\section*{Question: When does a Stark field decouple a quadrupolar nucleus?}

I have a symmetric top with a quadrupolar nucleus on its axis, CH$_3{}^{35}$Cl with $I=3/2$ and $eQq/h=-74.8$ MHz. In a weak electric field I label levels by $F,M_F$, in a strong one by $M_J,M_I$. What are the energies in the two limits, what are their leading corrections, and how does the crossover field scale with $J$ and $K$?

\section*{Answer}

\textbf{The scale.} The Stark step between adjacent $M_J$ must be compared with a quadrupole interval. For $I=3/2$ this gives
\begin{equation}
\mathcal E_c=\frac{3\,|eQq|}{4\mu|K|}\left|K^2-\frac{J(J+1)}{3}\right|,\qquad K\neq0 .
\end{equation}
With an assumed dipole moment of 2 D, the level $J=K=1$ has $\mathcal E_c=18.6$ V/cm.

\textbf{Premises.} The top is rigid, the field $\mathcal E$ lies along $Z$, and $\mu$ is the dipole component along the body axis that defines the signed $K$. Angular momenta are in units of $\hbar$. Other nuclear couplings are omitted. Write $Q\equiv eQq$, an energy, with $q$ the field gradient along the body axis. For $\mu\mathcal E,|Q|\ll B$, where $B$ is the rotational constant as an energy, work at fixed $J\ge1$. Both interactions conserve $K$.

\textbf{Dimensional analysis.} At fixed $J,K,I$ and sign of $Q$, the two energies $\mu\mathcal E$ and $|Q|$ leave one ratio:
\begin{equation}
W=|Q|\,\Phi(\mu\mathcal E/|Q|).
\end{equation}
Raising $\mathcal E$ or $\mu$, or lowering $|Q|$, therefore moves the system the same way. Mixing of different $J$ adds the ratio $\mu\mathcal E/B$.

\textbf{Hamiltonian.} Projecting $\cos\theta$ onto $\mathbf J$ replaces it by $KJ_Z/[J(J+1)]$. Hence
\begin{equation}
H=-\sigma J_Z+Q\kappa\,\frac{3(\mathbf I\cdot\mathbf J)^2+\frac32\mathbf I\cdot\mathbf J-\mathbf I^2\mathbf J^2}{2I(2I-1)(2J-1)(2J+3)},
\end{equation}
\begin{equation}
\sigma=\frac{\mu\mathcal EK}{J(J+1)},\qquad \kappa=3\,\frac{K^2}{J(J+1)}-1 .
\end{equation}

\textbf{Weak field.} When $|\sigma|$ is small against the quadrupole intervals, project $\mathbf J$ onto $\mathbf F=\mathbf I+\mathbf J$:
\begin{equation}
\Delta W=-\mu\mathcal EKM_F\,\frac{F(F+1)+J(J+1)-I(I+1)}{2J(J+1)F(F+1)} .
\end{equation}

\textbf{Strong field.} When $|\sigma|$ is large against those intervals, $M_J$ and $M_I$ label the states. The Stark energy is $-\sigma M_J$, and the diagonal quadrupole element is
\begin{equation}
W_Q=\frac{Q\kappa\,[3M_I^2-I(I+1)][3M_J^2-J(J+1)]}{4I(2I-1)(2J-1)(2J+3)} .
\end{equation}

\textbf{Crossover in $J$ and $K$.} For $I=3/2$, $\mathbf I\cdot\mathbf J$ equals $IJ$ at $F=J+\frac32$ and $(J-3)/2$ at $F=J+\frac12$. The numerator of the quadrupole term then differs by $\frac32(2J-1)(2J+3)$, so
\begin{equation}
W_{J+3/2}-W_{J+1/2}=\tfrac14Q\kappa .
\end{equation}
Setting $|\sigma|=|Q\kappa|/4$ gives $\mathcal E_c$. Its limits are:
\begin{itemize}
\item $K=J$: $\mathcal E_c=(|Q|J/2\mu)(1-1/2J)$, linear at large $J$.
\item $K=1$, $J\ge2$: $\mathcal E_c=(|Q|J^2/4\mu)(1+1/J-3/J^2)$, quadratic at large $J$.
\item $K^2=J(J+1)/3$, as for $(J,K)=(3,2)$: $\kappa=0$, and the fixed-$J$ Hamiltonian has no crossover.
\end{itemize}

\textbf{Leading corrections for $J=K=1$.} Here $\sigma=\mu\mathcal E/2$. For $M_F=3/2$ the states $(M_J,M_I)=(1,\frac12)$ and $(0,\frac32)$ have diagonal energies $-\sigma-Q/40$ and $-Q/20$, and coupling $\sqrt6\,Q/40$. The lower root is
\begin{equation}
W=-\frac{3Q}{80}-\frac{\sigma}{2}-\frac12\sqrt{\sigma^2-\frac{\sigma Q}{20}+\frac{Q^2}{64}} .
\end{equation}
For $Q<0$ it runs from $F=5/2$ to $(1,\frac12)$ as the field grows. Expanding the root at each end gives
\begin{equation}
W=\frac{Q}{40}-\frac{3\sigma}{5}+\frac{48\sigma^2}{25Q}+\cdots\qquad(\sigma\ll|Q|/8),
\end{equation}
\begin{equation}
W=-\sigma-\frac{Q}{40}-\frac{3Q^2}{800\sigma}+\cdots\qquad(\sigma\gg|Q|/8).
\end{equation}
Relative to the linear Stark shift, the weak-field correction has magnitude $\frac25\mathcal E/\mathcal E_c$. Relative to $|W_Q|$, the strong-field one has magnitude $\frac65\mathcal E_c/\mathcal E$.

Expanding the lower root at each end gives the two leading-order lines plotted here with the full root, for $J=K=1$, $M_F=3/2$, $eQq/h=-74.8$ MHz and the assumed dipole moment of 2 D. The strong-field Stark energy $-\sigma$ is subtracted from all three, so the strong-field line is horizontal. The two lines meet at $\mathcal E_c$, while the root stays below both, leaving the weak-field line and approaching the strong-field one gradually.

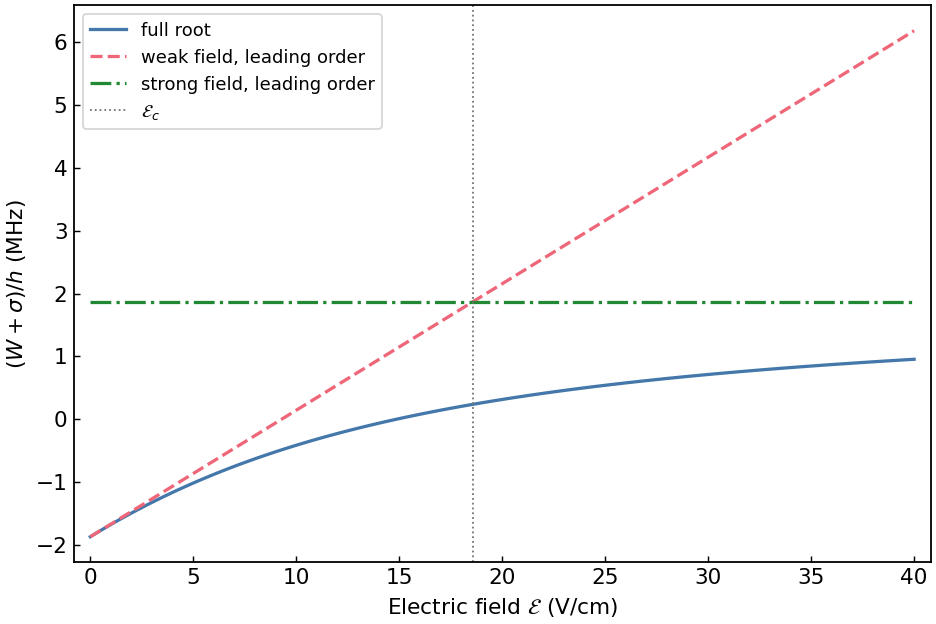

\textbf{Numbers.} These are energies divided by $h$, in MHz, for the model with the assumed dipole:

\begin{center}
\begin{tabular}{rrrr}
$\mathcal E$ (V/cm) & leading order & with correction & full root\\
\hline
2 & -2.474 & -2.500 & -2.499\\
200 & -98.812 & -99.021 & -99.017
\end{tabular}
\end{center}

In both rows the correction brings the energy closer to the root.

\textbf{The upper crossover.} The field also mixes $J=1$ with $J=2$, which lies $4B$ higher. For $K=M_J=1$ the squared matrix element of $\cos\theta$ is $3/20$, so the shift is $-3(\mu\mathcal E)^2/(80B)$. It equals the strong-field correction $-3Q^2/(400\mu\mathcal E)$ at
\begin{equation}
\mu\mathcal E_*=|Q|\left(\frac{B}{5|Q|}\right)^{1/3}.
\end{equation}
This compares the leading terms for $|Q|\ll\mu\mathcal E\ll B$. With an assumed $B/h=10$ GHz, $\mathcal E_*=222$ V/cm. Below $\mathcal E_*$ the residual quadrupole coupling is the larger of these two corrections; above it, the mixing of $J$ is. At 200 V/cm the mixing adds −0.152 MHz to the fixed-$J$ energy in the table.